\section{Model, conventions and result}

The face-centred cubic (fcc) lattice in $d\ge 3$ dimensions consists of the points $\mathbf R$ whose $d$ coordinates are integers with an even sum. For $d=3$ this is the ordinary fcc lattice, with lengths measured in half the edge of the cubic cell. A nearest-neighbour vector changes two different coordinates by one unit each,
\begin{equation}
\mathbf a=\pm\mathbf e_i\pm\mathbf e_j ,\qquad i<j ,
\label{eq:nn}
\end{equation}
where $\mathbf e_i$ is the unit vector along axis $i$. There are $d(d-1)/2$ pairs of axes and four choices of sign, so each site has $Z=2d(d-1)$ neighbours.

We take a single-band model of holes in fcc nickel: one orbital per site, zero on-site energy, and an electron hopping matrix element $-t$, with $t>0$, between nearest neighbours. Creating a hole means removing an electron, $h^\dagger_{\mathbf R}=c_{\mathbf R}$. Fermion operators on different sites anticommute, so $-t\,c^\dagger_{\mathbf R'}c_{\mathbf R}=+t\,h^\dagger_{\mathbf R}h_{\mathbf R'}$. A single hole of either spin therefore has the Hamiltonian
\begin{equation}
H=t\sum_{\mathbf R}\sum_{\mathbf a}|\mathbf R+\mathbf a\rangle\langle\mathbf R| .
\label{eq:H}
\end{equation}
All energies below are hole energies; the electron picture follows from $\varepsilon\to-\varepsilon$.

The density of states per site and per spin of the infinite lattice is
\begin{equation}
\rho_d(\varepsilon)=\langle\mathbf 0|\,\delta(\varepsilon-H)\,|\mathbf 0\rangle .
\label{eq:dos}
\end{equation}
It is non-negative and integrates to one, so it can be treated as a probability density. Dynamical mean-field theory takes the self-energy $\Sigma$ to be independent of momentum, and the lattice then enters the local Green function through this density:
\begin{equation}
G(\omega)=\int\frac{\rho_d(\varepsilon)\,d\varepsilon}{\omega+\mu-\Sigma(\omega)-\varepsilon},
\end{equation}
with $\omega$ a complex energy and $\mu$ the chemical potential.

The mean energy is $\langle\mathbf 0|H|\mathbf 0\rangle=0$, and the variance is $\langle\mathbf 0|H^2|\mathbf 0\rangle=Zt^2$. To keep the variance fixed as $d$ grows we set
\begin{equation}
t=\frac{t^*}{\sqrt{2d(d-1)}},
\label{eq:scale}
\end{equation}
so that $t^*$ is the root-mean-square width of the band in every dimension. The result to be derived is that, for $d\to\infty$ at fixed $t^*$, the density of states tends to
\begin{equation}
\rho(\varepsilon)=\frac{e^{-y/2}}{t^*\sqrt{\pi y}},\qquad y=1+\frac{\sqrt2\,\varepsilon}{t^*}>0 ,
\label{eq:result}
\end{equation}
and to zero for $y<0$. The limit is meant in distribution: the fraction of states in any fixed energy interval converges to the integral of $\rho$ over that interval.

\section{First derivation: statistics of the band energy}

\subsection{The dispersion as a square}

Plane waves $e^{i\mathbf k\cdot\mathbf R}$ diagonalise Eq.~\eqref{eq:H}, with eigenvalue $t\sum_{\mathbf a}e^{-i\mathbf k\cdot\mathbf a}$. For one pair of axes the four sign choices in Eq.~\eqref{eq:nn} add up to $4\cos k_i\cos k_j$. Hence
\begin{equation}
\varepsilon(\mathbf k)=4t\sum_{i<j}\cos k_i\cos k_j
=2t\left[\Big(\sum_{i}\cos k_i\Big)^2-\sum_{i}\cos^2k_i\right].
\label{eq:disp}
\end{equation}
The second form holds because the square of the sum contains each product with $i<j$ twice, plus the diagonal terms.

In the plane-wave basis, Eq.~\eqref{eq:dos} is the average of $\delta(\varepsilon-\varepsilon(\mathbf k))$ over the Brillouin zone. The fcc lattice holds half of all integer points, so its zone has half the volume of the cube $-\pi<k_i\le\pi$. The cube contains every state twice, because $\mathbf k$ and $\mathbf k+(\pi,\dots,\pi)$ give the same wave on sites with an even coordinate sum. We may therefore average over the cube. In that average, written $\langle\cdots\rangle$, the components $k_i$ are independent random variables, each uniformly distributed, and $\rho_d$ is the probability density of $\varepsilon(\mathbf k)$.

Define
\begin{equation}
x=\sqrt{\frac2d}\,\sum_{i=1}^d\cos k_i ,\qquad u=\frac2d\sum_{i=1}^d\cos^2k_i .
\end{equation}
Equation~\eqref{eq:disp} becomes, for every $d$,
\begin{equation}
\varepsilon=td\,(x^2-u),\qquad td=t^*\sqrt{\frac{d}{2(d-1)}} .
\label{eq:xu}
\end{equation}

\subsection{The limit of each factor}

The prefactor $td$ tends to $t^*/\sqrt2$. For $u$ we need the averages $\langle\cos^2k_i\rangle=1/2$ and $\langle\cos^4k_i\rangle=3/8$, which give $\cos^2k_i$ the variance $1/8$. Variances of independent terms add, so $u$ has mean $1$ and variance $1/(2d)$. Chebyshev's inequality then bounds the probability of a deviation larger than any fixed $\eta>0$:
\begin{equation}
P\big(|u-1|>\eta\big)\le\frac{1}{2d\,\eta^2}.
\label{eq:cheb}
\end{equation}
Thus $u$ converges in probability to the constant $1$.

The variable $x$ has mean $0$ and variance $1$ for every $d$. Its characteristic function, the Fourier transform of its probability density, factorises into $d$ equal integrals. Each is a Bessel function $J_0$, and at fixed $q$
\begin{equation}
\langle e^{iqx}\rangle=\left[J_0\!\left(q\sqrt{2/d}\right)\right]^d
=\left[1-\frac{q^2}{2d}+O(d^{-2})\right]^d\longrightarrow e^{-q^2/2}.
\end{equation}
By L\'evy's continuity theorem, $x$ tends in distribution to a standard normal variable, with density $p(x)=e^{-x^2/2}/\sqrt{2\pi}$.

Squaring is continuous, so $x^2$ tends in distribution to the square of that variable. Slutsky's theorem allows a term that converges in probability to a constant to be replaced by that constant. Equation~\eqref{eq:xu} therefore gives, in distribution,
\begin{equation}
\varepsilon\longrightarrow\frac{t^*}{\sqrt2}\,(x^2-1),\qquad x\ \text{standard normal}.
\label{eq:limit}
\end{equation}

\subsection{Change of variable}

Solving Eq.~\eqref{eq:limit} for $x^2$ gives $x^2=1+\sqrt2\,\varepsilon/t^*=y$. For $y<0$ there is no real solution, and the density is zero. For $y>0$ there are two solutions, $x=\pm\sqrt y$, and at both of them $|d\varepsilon/dx|=\sqrt2\,t^*\sqrt y$. Adding their contributions,
\begin{equation}
\rho(\varepsilon)=\frac{2\,p(\sqrt y)}{\sqrt2\,t^*\sqrt y}=\frac{e^{-y/2}}{t^*\sqrt{\pi y}},
\end{equation}
which is Eq.~\eqref{eq:result}. The divergence at $y=0$ arises because the slope $d\varepsilon/dx$ vanishes at $x=0$, where $p$ is non-zero.

\section{Second derivation: counting closed walks}

\subsection{Moments as numbers of walks}

This route stays in real space. Each application of $H$ moves the hole by one neighbour vector and supplies a factor $t$. The $n$th moment of Eq.~\eqref{eq:dos} is therefore
\begin{equation}
M_n=\int\varepsilon^n\rho_d(\varepsilon)\,d\varepsilon=\langle\mathbf 0|H^n|\mathbf 0\rangle=t^nW_n ,
\label{eq:mom}
\end{equation}
where $W_n$ is the number of $n$-step walks that start and end at the origin.

Give each step two slots, a first and a second, each holding an axis and a sign. The two axes of a step must differ. Exchanging the two slots leaves the step unchanged, so each walk corresponds to $2^n$ fillings of the $2n$ slots.

A walk closes when every axis appears as often with a plus sign as with a minus sign. An axis that is used thus occupies at least two slots, and a closed walk uses at most $n$ axes. The number of closed walks with $r$ axes is $\binom dr$ times a number independent of $d$, so it grows as $d^r$. Since $t^n$ falls as $d^{-n}$, the walks with $r<n$ drop out of $M_n$ as $d\to\infty$ at fixed $n$.

In a walk with $r=n$, each axis occupies two slots. This divides the $2n$ slots into $n$ pairs, with no pair inside a single step. Let $D_n$ be the number of such pairings, with $D_0=1$. For each pairing, distinct axes can be assigned to the pairs in $d(d-1)\cdots(d-n+1)$ ways. Each pair carries opposite signs in one of two orders, which gives a factor $2^n$ and cancels the $2^n$ fillings per walk. Hence
\begin{equation}
W_n=D_n\,d(d-1)\cdots(d-n+1)+O(d^{\,n-1}),\qquad
M_n\longrightarrow\left(\frac{t^*}{\sqrt2}\right)^{n}D_n .
\label{eq:Mlimit}
\end{equation}

\subsection{Counting the pairings}

Join two steps by a link whenever a slot of one is paired with a slot of the other. Every step has two links, so the steps fall into closed rings. Each ring has at least two steps, because pairs inside a step are excluded.

To count the rings on $m$ given steps, start from the earliest of them and leave through its first slot. The partner slot can be chosen in $2(m-1)$ ways. Leave that step through its other slot, for which there are $2(m-2)$ partners, and continue until the last step closes onto the second slot of the starting step. The number of rings is
\begin{equation}
C_m=2^{m-1}(m-1)! ,\qquad m\ge2 .
\end{equation}
So $D_1=0$, $D_2=2$ and $D_3=8$. Four steps form one ring, or two rings of two in three ways, so $D_4=48+3\cdot2^2=60$.

A general pairing is a partition of the $n$ labelled steps into groups, with a ring chosen on each group. The exponential formula of combinatorics applies to such structures and gives
\begin{equation}
\sum_{n\ge0}D_n\frac{z^n}{n!}
=\exp\left(\sum_{m\ge2}C_m\frac{z^m}{m!}\right)
=\exp\left(\sum_{m\ge2}\frac{(2z)^m}{2m}\right)
=\frac{e^{-z}}{\sqrt{1-2z}}
\label{eq:gen}
\end{equation}
for $|z|<1/2$. The last sum is the series of $-\tfrac12\ln(1-2z)$ without its first term, $z$.

\subsection{From the moments to the density}

By Eq.~\eqref{eq:Mlimit}, the $D_n$ are the limiting moments of $\sqrt2\,\varepsilon/t^*$. Adding $1$ to a variable multiplies the generating function of its moments by $e^z$. The limiting moments $Y_n$ of $y=1+\sqrt2\,\varepsilon/t^*$ therefore have the generating function $(1-2z)^{-1/2}$. The binomial series, followed by Euler's integral for the gamma function, gives
\begin{equation}
Y_n=\frac{2^n\,\Gamma(n+\tfrac12)}{\Gamma(\tfrac12)}
=\int_0^\infty y^n\,\frac{e^{-y/2}}{\sqrt{2\pi y}}\,dy .
\label{eq:Yn}
\end{equation}

A distribution on the real line is fixed by its moments when their generating series has a non-zero radius of convergence. Here the radius is $1/2$, so the density in Eq.~\eqref{eq:Yn} is the unique one with these moments. By the Fr\'echet--Shohat theorem, convergence of all moments to those of such a distribution implies convergence in distribution. Multiplying by $dy/d\varepsilon=\sqrt2/t^*$, we obtain
\begin{equation}
\rho(\varepsilon)=\frac{\sqrt2}{t^*}\,\frac{e^{-y/2}}{\sqrt{2\pi y}}=\frac{e^{-y/2}}{t^*\sqrt{\pi y}},\qquad y>0,
\end{equation}
which is again Eq.~\eqref{eq:result}.

\section{Band edge and filling}

The limiting band begins at $\varepsilon_0=-t^*/\sqrt2$. Since $y=\sqrt2\,(\varepsilon-\varepsilon_0)/t^*$, the density diverges as $(\varepsilon-\varepsilon_0)^{-1/2}$ just above this edge. The divergence is integrable, and the number of states per site and spin below $\varepsilon$ is
\begin{equation}
N(\varepsilon)=\int_{\varepsilon_0}^{\varepsilon}\rho(\varepsilon')\,d\varepsilon'=\mathrm{erf}\sqrt{y/2}.
\label{eq:N}
\end{equation}

The spin moment of fcc nickel is 0.57 $\mu_B$ per atom (compiled value, Ekholm 2018). For the model we assume that each hole contributes one Bohr magneton and that all holes have the same spin, which gives 0.57 holes per site. We also assume $t^*=0.5$ eV and fill the band of Eq.~\eqref{eq:result} at zero temperature. The edge is then at $\varepsilon_0=-0.354$ eV, and Eq.~\eqref{eq:N} puts the Fermi level 0.220 eV above it. With the same holes shared equally between the two spins, the Fermi level lies 0.0471 eV above the edge. These energies are results of the model.

Filling the band of Eq.~\eqref{eq:result} is illustrated in the figure, which shows $\rho$ against $\varepsilon-\varepsilon_0$ for $t^*=0.5$ eV, with the two Fermi levels for 0.57 holes per site. The density diverges as $(\varepsilon-\varepsilon_0)^{-1/2}$ at the edge and has a long tail beyond the mean energy $\varepsilon=0$. Because so much weight lies near the edge, putting all holes into one spin doubles the occupied area under the curve but moves the Fermi level 4.7 times as far from the edge.

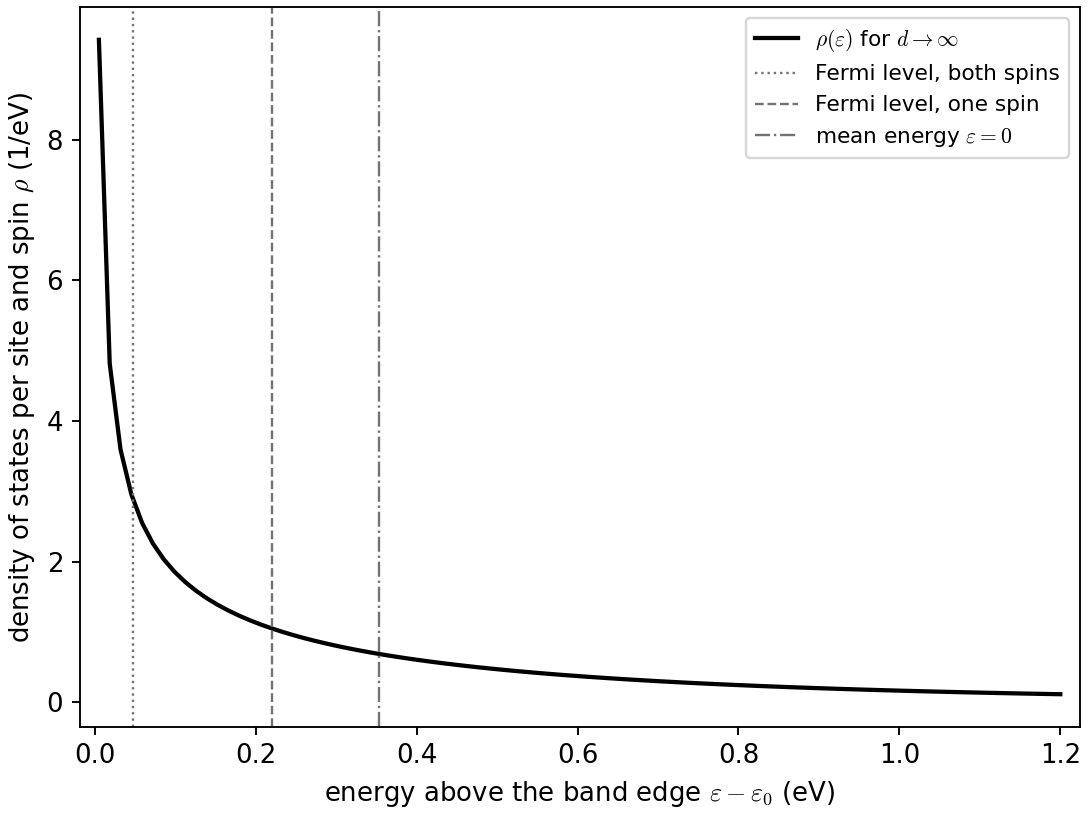

\section{What each route assumes}

\paragraph{Shared premises.} Both routes use one orbital per site, a single nearest-neighbour amplitude, and the band of Eq.~\eqref{eq:H} without interactions. The amplitude is positive for holes; reversing its sign mirrors the density and moves the divergence to the upper edge. The lattice is infinite from the start, and $d\to\infty$ is taken with the scaling of Eq.~\eqref{eq:scale}. Both routes establish convergence in distribution, which is a statement about integrated weights.

\paragraph{The first route.} It uses translation invariance to introduce $\mathbf k$, and equal hopping for all pairs of axes to complete the square in Eq.~\eqref{eq:disp}. Its statistical premise is the independence of the components $k_i$, which follows from averaging over the cube. It does not require $x$ and $u$ to be independent, because $u$ tends to a constant.

This route also shows that $\varepsilon_0$ is not the limit of the lowest eigenvalue. From $x^2\ge0$ and $u\le2$, Eq.~\eqref{eq:xu} gives $\varepsilon\ge-2td$. For even $d$ this bound is reached when half of the cosines equal $+1$ and half equal $-1$, and it tends to $-\sqrt2\,t^*=2\varepsilon_0$. An energy below $-(1+\eta)\,td$ requires $u>1+\eta$, however, so by Eq.~\eqref{eq:cheb} such states have a total weight of at most $1/(2d\eta^2)$. Their weight vanishes in the limit.

\paragraph{The second route.} It uses the neighbour rule of Eq.~\eqref{eq:nn} and the equal weight $t^n$ of all walks of length $n$. It needs neither plane waves nor a central limit theorem. In their place it takes $d\to\infty$ at fixed $n$, and it needs the moments to determine the distribution, which the convergence of Eq.~\eqref{eq:gen} ensures.

The terms that this limit removes can be counted for short walks. In three steps an axis cannot occupy four slots, so no closed walk uses fewer than three axes. In four steps, a closed walk with three axes has one axis in every step. There are $d\binom{d-1}{2}$ choices of axes, $6$ ways to share the other two axes among the steps, and $6\cdot2\cdot2$ sign patterns. A closed four-step walk with two axes has $\binom d2$ choices of axes and $6\cdot6$ sign patterns. Therefore
\begin{equation}
\begin{aligned}
W_3&=8\,d(d-1)(d-2),\\
W_4&=60\,d(d-1)(d-2)(d-3)+72\,d(d-1)(d-2)+18\,d(d-1).
\end{aligned}
\end{equation}
With Eqs.~\eqref{eq:scale} and \eqref{eq:mom} these counts give the following moments.

\begin{center}
\begin{tabular}{ccc}
\hline
$d$ & $M_3/t^{*3}$ & $M_4/t^{*4}$ \\
\hline
3 & 1.15 & 3.75 \\
10 & 2.39 & 11.0 \\
100 & 2.79 & 14.6 \\
$\infty$ & 2.83 & 15 \\
\hline
\end{tabular}
\end{center}

The third moment counts triangles of nearest neighbours and is positive for every $d\ge3$, so the band is asymmetric in each of these dimensions. At equal $t^*$, the three-dimensional band shares its normalisation, mean and variance with Eq.~\eqref{eq:result}, while its fourth moment is one quarter of the limiting value.